**Reciprocal-rate law of ion-neutral etching**

A silicon surface receives Ar⁺ ions and F atoms at the same time. Fluorine prepares the surface, and ions remove what has been prepared. When silicon leaves by this sequence alone, the reciprocal of the etch rate is a sum of one term for the ions and one term for the neutrals:

1/(n v) = 1/(Y Γᵢ) + ν/(s Γₙ)   (1)

Here v is the etch velocity and n the number of silicon atoms per volume of the solid, so n v is the number of silicon atoms removed per area and time. Γᵢ and Γₙ are the local incident fluxes of ions and F atoms, in particles per area and time. The other three quantities are pure numbers:

- s is the probability that an F atom which strikes an empty site stays there.
- Y is the mean number of silicon atoms removed per ion when every site is covered.
- ν is the mean number of F atoms that leave with each removed silicon atom.

**The surface model**

The surface has N_s sites per area. A site is either empty or holds one F atom, and θ is the fraction of covered sites. The model rests on these premises:

1. F atoms stick on empty sites with the constant probability s, and do not stick on covered ones.
2. Adsorbed fluorine leaves through ion impact alone, and it leaves together with silicon, ν F atoms per silicon atom on average.
3. Silicon leaves by no other path. Removal without ions and sputtering from empty sites are set to zero, and nothing is redeposited.
4. A site that has lost its F atom, or has been newly exposed beneath a removed silicon atom, is empty. N_s stays constant as the surface recedes.
5. The probability that an ion clears a covered site does not depend on whether the neighbouring sites are covered.
6. s, Y, ν and both fluxes are constant in time and uniform over the area considered.

**First derivation: balance of adsorbed fluorine**

Count the F atoms on a unit area. Of the incident flux Γₙ, the fraction 1 − θ strikes empty sites, and of these atoms the fraction s stays. The gain is therefore s Γₙ (1 − θ).

An ion removes Y silicon atoms from a fully covered surface. By premise 5 each covered site contributes to this yield independently of the others, so at coverage θ the mean yield is Yθ. The silicon removal rate is

n v = Y Γᵢ θ   (2)

and the fluorine loss is ν times as large, ν Y Γᵢ θ. The number of adsorbed F atoms per area is N_s θ, hence

N_s dθ/dt = s Γₙ (1 − θ) − ν Y Γᵢ θ   (3)

This equation is linear in θ. Setting the right side to zero gives the stationary coverage

θ* = s Γₙ / (s Γₙ + ν Y Γᵢ)   (4)

To see that the surface reaches this value, write the right side of (3) as (s Γₙ + ν Y Γᵢ)(θ* − θ). The solution with initial coverage θ₀ is

θ(t) = θ* + (θ₀ − θ*) exp(−t/t_r),  t_r = N_s / (s Γₙ + ν Y Γᵢ)   (5)

Every initial coverage thus relaxes to θ* with the time constant t_r. Inserting (4) into (2) gives the steady etch rate

n v = Y Γᵢ s Γₙ / (s Γₙ + ν Y Γᵢ)   (6)

Take the reciprocal and divide each term of the numerator by the product Y Γᵢ s Γₙ:

1/(n v) = s Γₙ/(Y Γᵢ s Γₙ) + ν Y Γᵢ/(Y Γᵢ s Γₙ) = 1/(Y Γᵢ) + ν/(s Γₙ)

This is equation (1).

**Second derivation: mean cycle time of one site**

The second route follows a single site through time and uses neither a coverage nor a balance equation. The site waits empty until an F atom sticks, then waits covered until an ion clears it, and then begins again. Each completed cycle carries away one F atom. The etch rate follows from the mean duration of a cycle.

*Waiting time of an empty site.* Let F atoms arrive independently of one another, at random positions and times, with mean flux Γₙ. The area per site is 1/N_s, so an empty site is filled with the probability k_e dt in a short time dt, where

k_e = s Γₙ/N_s   (7)

The probability S(t) that the site is still empty after a time t obeys S(t + dt) = S(t)(1 − k_e dt), which gives S(t) = exp(−k_e t). The mean waiting time is the integral of S from 0 to ∞:

τ_e = 1/k_e = N_s/(s Γₙ)   (8)

*Waiting time of a covered site.* Let the ions also arrive independently and at random. An ion that lands at the displacement **r** from a covered site clears it with a probability p(**r**). The integral of p over the plane is an area σ, the clearing cross-section of the site. Clearing events then reach the covered site at the rate k_c = σ Γᵢ, and the same argument as before gives the mean waiting time 1/(σ Γᵢ).

The cross-section is tied to the yield. On a fully covered surface the mean number of sites cleared by one ion is the sum of p over all sites, averaged over the point of impact. Averaging over the impact point turns the sum into an integral with N_s sites per area, and the result is N_s σ. The same number is ν Y, since the ion removes Y silicon atoms with ν F atoms each. Therefore

σ = ν Y/N_s   (9)

and the mean waiting time of a covered site is

τ_c = 1/(σ Γᵢ) = N_s/(ν Y Γᵢ)   (10)

*Number of cycles in a long time.* Let T_m be the time at which the m-th cycle ends. It is the sum of m cycle durations. These are independent and equally distributed, because the arrivals after any moment do not depend on the arrivals before it. Their mean is τ_e + τ_c. By the law of large numbers T_m/m tends to τ_e + τ_c as m grows.

If m cycles have been completed at time t, then T_m ≤ t < T_(m+1), and division by m gives

T_m/m ≤ t/m < [T_(m+1)/(m + 1)] · [(m + 1)/m]   (11)

As t grows without bound, so does m, and both outer members tend to τ_e + τ_c. Hence t/m has the same limit, and the site completes 1/(τ_e + τ_c) cycles per time.

*From cycles to etch rate.* There are N_s sites per area, each cycle removes one F atom, and ν F atoms leave with each silicon atom. The silicon removal rate is

n v = N_s / [ν (τ_e + τ_c)]   (12)

Its reciprocal, with (8) and (10), is

1/(n v) = ν τ_e/N_s + ν τ_c/N_s = ν/(s Γₙ) + 1/(Y Γᵢ)

This is equation (1) again. The reciprocal rates add because the two waiting times follow one another. Neighbouring sites may be cleared by the same ion. This correlates their histories but leaves the mean number of cycles of each site unchanged, and (12) uses the sum of these means alone.

The two routes can be compared in one more quantity. The site is covered for the fraction τ_c/(τ_e + τ_c) of a long time. Insertion of (8) and (10) turns this fraction into s Γₙ/(s Γₙ + ν Y Γᵢ), the stationary coverage (4).

**What each route assumes**

Both routes use premises 1 to 6. They differ in what they add.

The balance route works with averages over an area that contains many sites. It needs a gain proportional to 1 − θ and a loss proportional to θ, and it needs the stationary state, which (5) shows to be reached after times long compared with t_r. The distribution of the waiting times of a single site does not enter. Neither does N_s, which affects the relaxation time but not the stationary rate.

The cycle route works with one site and a long time. It needs independent random arrivals to obtain the mean waiting times (8) and (10), and independent, equally distributed cycles with a finite mean for the step through (11). It does not need a rate equation for the coverage. The exponential form of S enters through its mean alone: other waiting-time distributions with the same two means, and with independent cycles, lead to the same etch rate. N_s appears in both waiting times and cancels in (12).

**The two regimes and their crossing**

For fixed Γᵢ and growing Γₙ the second term of (1) vanishes, and the rate tends to the ion limit

n v → Y Γᵢ   (13)

For fixed Γₙ and growing Γᵢ the first term vanishes, and the rate tends to the neutral limit

n v → s Γₙ/ν   (14)

Both terms of (1) are positive, so the actual rate lies below both limits. The limits are equal when Y Γᵢ = s Γₙ/ν, that is, at the flux ratio

Γₙ/Γᵢ = ν Y/s   (15)

At this crossing the two terms of (1) are equal, the coverage is 1/2, and the rate is half the common value of the two limits.

It is useful to measure the flux ratio in units of its value at the crossing, ρ = s Γₙ/(ν Y Γᵢ). Equations (4) and (6) become

θ* = ρ/(1 + ρ),  n v = Y Γᵢ ρ/(1 + ρ)   (16)

The coverage is thus also the etch rate as a fraction of the ion limit. To reach a chosen fraction f of that limit, the flux ratio must be f/(1 − f) times the crossing value.

The coverage also fixes the response to small changes of either flux. Differentiation of (6) gives

∂ ln v/∂ ln Γᵢ = θ*,  ∂ ln v/∂ ln Γₙ = 1 − θ*   (17)

On a nearly covered surface the rate follows the ion flux, and on a nearly empty one it follows the fluorine flux. The two exponents add to 1, so scaling both fluxes by a common factor scales v by that factor.

**A numerical case**

Consider a model silicon surface with the assumed values n = 5 × 10²² cm⁻³, N_s = 10¹⁵ cm⁻², Y = 2, ν = 4 and s = 0.4. The results below belong to this model. The given fluxes are Γᵢ = 2 × 10¹⁵ cm⁻² s⁻¹ for Ar⁺ and Γₙ = 6 × 10¹⁶ cm⁻² s⁻¹ for F.

The flux ratio is 30, and the crossing lies at ν Y/s = 20. The surface is therefore on the ion-limited side of the crossing. The ion limit of the velocity is Y Γᵢ/n = 0.800 nm/s, and the neutral limit is s Γₙ/(ν n) = 1.20 nm/s. Adding their reciprocals gives v = 0.480 nm/s, at a coverage of 0.600.

The plot below shows the etch velocity and its two limits against the fluorine flux, with the ion flux held at Γᵢ = 2 × 10¹⁵ cm⁻² s⁻¹ and n, Y, ν and s at their assumed values. The velocity stays below both limits: it approaches the neutral limit at low fluorine flux and the ion limit at high flux. At the crossing, Γₙ = 4.00 × 10¹⁶ cm⁻² s⁻¹, it is half the common value of the limits.

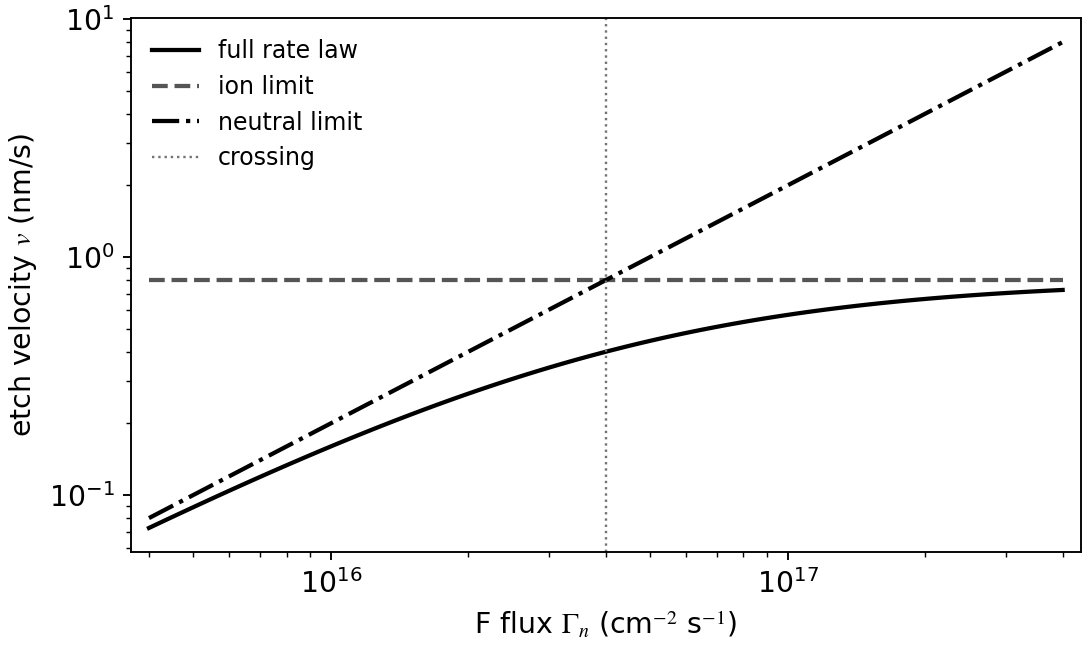

The cycle picture gives the same velocity from times. A site waits on average τ_e = 41.7 ms for an F atom and τ_c = 62.5 ms for a clearing ion impact. With the cycle time of 104 ms, equation (12) gives v = 0.480 nm/s. The coverage relaxes with t_r = 25 ms, and the clearing cross-section is σ = 0.800 nm².

With the ion flux held fixed, the fluorine flux moves the model surface through both regimes:

| ρ | Γₙ (cm⁻² s⁻¹) | θ* | v (nm/s) |
|---|---|---|---|
| 0.1 | 4.00 × 10¹⁵ | 0.0909 | 0.0727 |
| 0.5 | 2.00 × 10¹⁶ | 0.333 | 0.267 |
| 1 | 4.00 × 10¹⁶ | 0.500 | 0.400 |
| 3 | 1.20 × 10¹⁷ | 0.750 | 0.600 |
| 9 | 3.60 × 10¹⁷ | 0.900 | 0.720 |

**Reading the parameters from etch rates**

At constant Γᵢ, equation (1) is a straight line in the variables 1/Γₙ and 1/(n v). Its slope is ν/s and its intercept is 1/(Y Γᵢ). Two velocities v₁ and v₂, taken at the fluorine fluxes Γ₁ and Γ₂, determine both:

ν/s = [1/(n v₁) − 1/(n v₂)] / [1/Γ₁ − 1/Γ₂]   (18)

1/(Y Γᵢ) = 1/(n v₂) − (ν/s)/Γ₂   (19)

The rates fix the quotient ν/s but not ν and s separately, since (1) contains them in this combination alone.

Take two made-up readings at the ion flux and the assumed atom density used above: v₁ = 0.34 nm/s at Γ₁ = 3 × 10¹⁶ cm⁻² s⁻¹, and v₂ = 0.55 nm/s at Γ₂ = 10¹⁷ cm⁻² s⁻¹. Equation (18) gives ν/s = 9.63, and (19) gives Y = 1.87. Their product places the crossing for this surface at Γₙ/Γᵢ = 18. The first reading was taken at a flux ratio of 15, on the neutral-limited side, and the second at 50, on the ion-limited side.